\section*{Hole leakage from a plasma into a uniform n$^+$ emitter}

I want the coefficient $h$ that links the hole current lost into the cathode emitter of a p-i-n diode to the plasma density $n$ at the emitter edge. The emitter gap is narrower than the base gap, and I keep that difference from the start.

\subsection*{Premises and conventions}

The coordinate $x$ runs from the plasma edge of the emitter, $x=0$, to the ohmic contact, $x=w$. Current density is positive along $+x$, and $q>0$ is the elementary charge. I write $F_n$ and $F_p$ for the electron and hole quasi-Fermi levels, as electron energies. My premises are:

\begin{enumerate}
\item The state is steady and one-dimensional, at a uniform temperature $T$.
\item At its edge the base holds a neutral, nondegenerate plasma with equal electron and hole densities $n$. The base doping is neglected against $n$. The intrinsic density there is $n_i$.
\item The emitter is quasi-neutral, with uniform ionised-donor density, band gap, hole diffusion coefficient $D$ and hole lifetime $\tau$. Its free majority density in equilibrium is $N_{\rm maj}$.
\item The hole density $p$ in the emitter is far below $N_{\rm maj}$ (low injection), and the holes are nondegenerate.
\item The space-charge layer between plasma and emitter has negligible thickness and recombination, and $F_n$ and $F_p$ are constant across it.
\item The ohmic contact holds $p$ at its equilibrium value $p_0$.
\end{enumerate}

\subsection*{Step 1: what the narrowing means}

Let the base gap be $E_g$ and the emitter gap $E_g-\delta$, with the same effective densities of states $N_c$ and $N_v$ on both sides. In the base, Boltzmann statistics give
\begin{equation}
n^2=N_cN_v\,e^{-E_g/kT}e^{(F_n-F_p)/kT}
   =n_i^2\,e^{(F_n-F_p)/kT}. \label{eq:base}
\end{equation}
The emitter electrons may be degenerate. For a parabolic conduction band with edge $E_c$ and $\eta=(F_n-E_c)/kT$, their density is
\begin{equation}
N_{\rm maj}=N_c\,\mathcal F(\eta),\qquad
\mathcal F(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty
\frac{\sqrt t\,dt}{1+e^{t-\eta}} .
\end{equation}
Low injection lets me use the equilibrium majority density here. The valence edge lies at $E_c-E_g+\delta$, so the hole density is
\begin{equation}
p=N_v\exp\!\left(\frac{E_c-E_g+\delta-F_p}{kT}\right)
 =N_v\,e^{-\eta}\exp\!\left(\frac{F_n-F_p-E_g+\delta}{kT}\right).
\end{equation}
Multiplying the two densities, I get
\begin{equation}
N_{\rm maj}\,p=n_i^2\,e^{\Delta E_g/kT}\,e^{(F_n-F_p)/kT},
\qquad
\Delta E_g=\delta+kT\ln\!\left[\mathcal F(\eta)e^{-\eta}\right].
\label{eq:emitter}
\end{equation}
This defines the effective narrowing $\Delta E_g$, the quantity that enters $h$. Since $1/(1+e^{t-\eta})<e^{\eta-t}$, the integral obeys $\mathcal F(\eta)<e^{\eta}$. The logarithm is therefore negative, and degeneracy makes $\Delta E_g$ smaller than the gap difference $\delta$. In the nondegenerate limit the two coincide.

\subsection*{Step 2: the hole density at the emitter edge}

By premise 5, the splitting $F_n-F_p$ is the same on both sides of the space-charge layer. I divide \eqref{eq:emitter} by \eqref{eq:base} and find
\begin{equation}
p(0)=\frac{n^2}{N_{\rm maj}}\,e^{\Delta E_g/kT}. \label{eq:edge}
\end{equation}
The square comes from the plasma: both of its carrier densities grow with injection, while the emitter's majority density stays fixed. Setting $F_n=F_p$ in \eqref{eq:emitter} gives the equilibrium density $p_0=n_i^2e^{\Delta E_g/kT}/N_{\rm maj}$. The excess $u(x)=p(x)-p_0$ then starts from
\begin{equation}
u(0)=\frac{n^2-n_i^2}{N_{\rm maj}}\,e^{\Delta E_g/kT}. \label{eq:excess}
\end{equation}

\subsection*{Step 3: why the holes move by diffusion}

The gap and doping are uniform, so no built-in field acts on the holes. The field $\mathcal E$ that carries the majority current remains. With mobilities $\mu_n,\mu_p$, electron density $n_E$ and electron diffusion coefficient $D_n$,
\begin{equation}
J_n=q\mu_n n_E\mathcal E+qD_n\frac{dn_E}{dx},\qquad
J_p=q\mu_p p\,\mathcal E-qD\frac{dp}{dx}.
\end{equation}
Neutrality with uniform donor charge gives $dn_E/dx=dp/dx$. Eliminating the field,
\begin{equation}
J_p=\frac{\mu_p}{\mu_n}\frac{p}{n_E}
\left(J_n-qD_n\frac{dp}{dx}\right)-qD\frac{dp}{dx}. \label{eq:drift}
\end{equation}
The bracket carries the factor $p/n_E$. As this factor tends to zero with $J_n/J_p$ and the ratios of transport coefficients bounded, the drift part becomes a vanishing fraction of $J_p$. To leading order in low injection, $J_p=-qD\,du/dx$.

\subsection*{Step 4: solving for the profile}

Hole continuity reads $dJ_p/dx=-qu/\tau$. Inserting the diffusion current and defining $L=\sqrt{D\tau}$, I have
\begin{equation}
\frac{d^2u}{dx^2}=\frac{u}{L^2},\qquad u(w)=0 .
\end{equation}
The solutions that vanish at $x=w$ are multiples of $\sinh[(w-x)/L]$. Matching the value at $x=0$,
\begin{equation}
u(x)=u(0)\,\frac{\sinh[(w-x)/L]}{\sinh(w/L)}. \label{eq:profile}
\end{equation}
The current entering the emitter follows by differentiation:
\begin{equation}
J_{\rm min}=-qD\left.\frac{du}{dx}\right|_{0}
=\frac{qD}{L}\,\frac{\cosh(w/L)}{\sinh(w/L)}\,u(0)
=\frac{qD\,u(0)}{L\tanh(w/L)}. \label{eq:flux}
\end{equation}

As a balance check, I count where these holes recombine. The volume takes
\begin{equation}
\frac{q}{\tau}\int_0^w u\,dx
=\frac{qD}{L}\,u(0)\,\frac{\cosh(w/L)-1}{\sinh(w/L)},
\end{equation}
and the contact takes
\begin{equation}
J_p(w)=\frac{qD}{L}\,\frac{u(0)}{\sinh(w/L)} .
\end{equation}
Their sum is \eqref{eq:flux}. The contact's share is $1/\cosh(w/L)$, so $h$ contains both volume and contact recombination.

\subsection*{Result}

Combining \eqref{eq:excess} and \eqref{eq:flux},
\begin{equation}
J_{\rm min}=qh\,(n^2-n_i^2),\qquad
\boxed{\,h=\frac{D\,e^{\Delta E_g/kT}}
{N_{\rm maj}\,L\tanh(w/L)}\,}. \label{eq:h}
\end{equation}
For $n\gg n_i$ this becomes
\begin{equation}
J_{\rm min}=qhn^2. \label{eq:J}
\end{equation}

Two limits show what controls the leakage. For $w\gg L$ the denominator tends to $N_{\rm maj}L$, and the contact's share vanishes. For $w\ll L$ it tends to $N_{\rm maj}w$: the holes cross to the contact and the lifetime drops out. Between these limits, at fixed $D$, I set $y=w/L$ and find
\begin{equation}
\frac{\partial}{\partial L}\left(L\tanh\frac wL\right)
=\frac{\sinh y\cosh y-y}{\cosh^2y}>0,
\end{equation}
because $\sinh y\cosh y=\tfrac12\sinh 2y>y$. A longer lifetime therefore lowers $h$, towards the floor $De^{\Delta E_g/kT}/(N_{\rm maj}w)$ set by the contact.

\subsection*{Illustration: a phosphorus-diffused silicon cathode}

I represent the diffused cathode by a uniform model emitter of depth 10~$\mu$m at 300~K. Its assumed parameters are:

\begin{itemize}
\item free majority density $N_{\rm maj}$: 10¹⁹~cm$^{-3}$;
\item effective narrowing $\Delta E_g$: 80~meV;
\item hole diffusion coefficient $D$: 3~cm$^2$/s;
\item hole lifetime $\tau$: 100~ns;
\item intrinsic density of the base $n_i$: 10¹⁰~cm$^{-3}$.
\end{itemize}

The diffusion length is 5.48~$\mu$m, so $w/L$ is 1.83 and $\tanh(w/L)$ is 0.949. The narrowing multiplies the leakage by 22.1. Equation \eqref{eq:h} gives
\begin{center}
$h$ = 1.27 × 10⁻¹⁴~cm$^4$/s.
\end{center}
With $\Delta E_g=0$ and the other parameters unchanged, it would be 5.77 × 10⁻¹⁶~cm$^4$/s.

For a plasma density of 10¹⁷~cm$^{-3}$ at the emitter edge, \eqref{eq:J} gives a hole leakage of 20.4~A/cm$^2$. At a total current density of 100~A/cm$^2$ this is 20.4\% of the current. Of the leaked holes, 31.4\% recombine at the contact and the rest in the emitter volume.

I then test the premises on these numbers. The edge hole density is 2.21 × 10¹⁶~cm$^{-3}$, so $p(0)/N_{\rm maj}$ is 0.00221, which satisfies low injection. The factor $(p/N_{\rm maj})(J_n/J_p)$, which multiplies $\mu_p/\mu_n$ in the first drift term of \eqref{eq:drift}, is 0.00861 at the edge. The ratio $n_i^2/n^2$ is 1.00 × 10⁻¹⁴, which justifies passing from \eqref{eq:h} to \eqref{eq:J}. The values of $h$ and $J_{\rm min}$ belong to this model emitter, since they rest on its assumed parameters.

The hole lifetime $\tau$ is varied in the plot of $h$, with $w$ = 10~$\mu$m, $N_{\rm maj}$ = 10¹⁹~cm$^{-3}$, $\Delta E_g$ = 80~meV, $D$ = 3~cm$^2$/s and $T$ = 300~K held fixed. At short lifetimes $h$ follows the limit $w\gg L$, and at long ones it levels off at the floor set by the contact. The two limits cross at $L=w$, where $\tau$ is 333~ns, and the full result lies above both there.

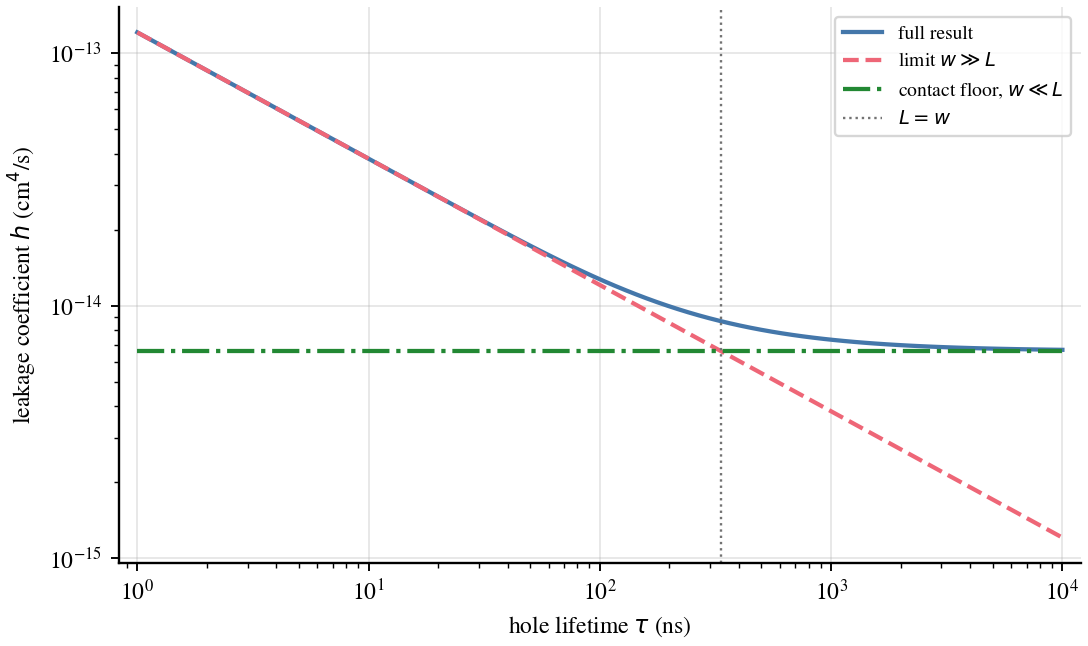

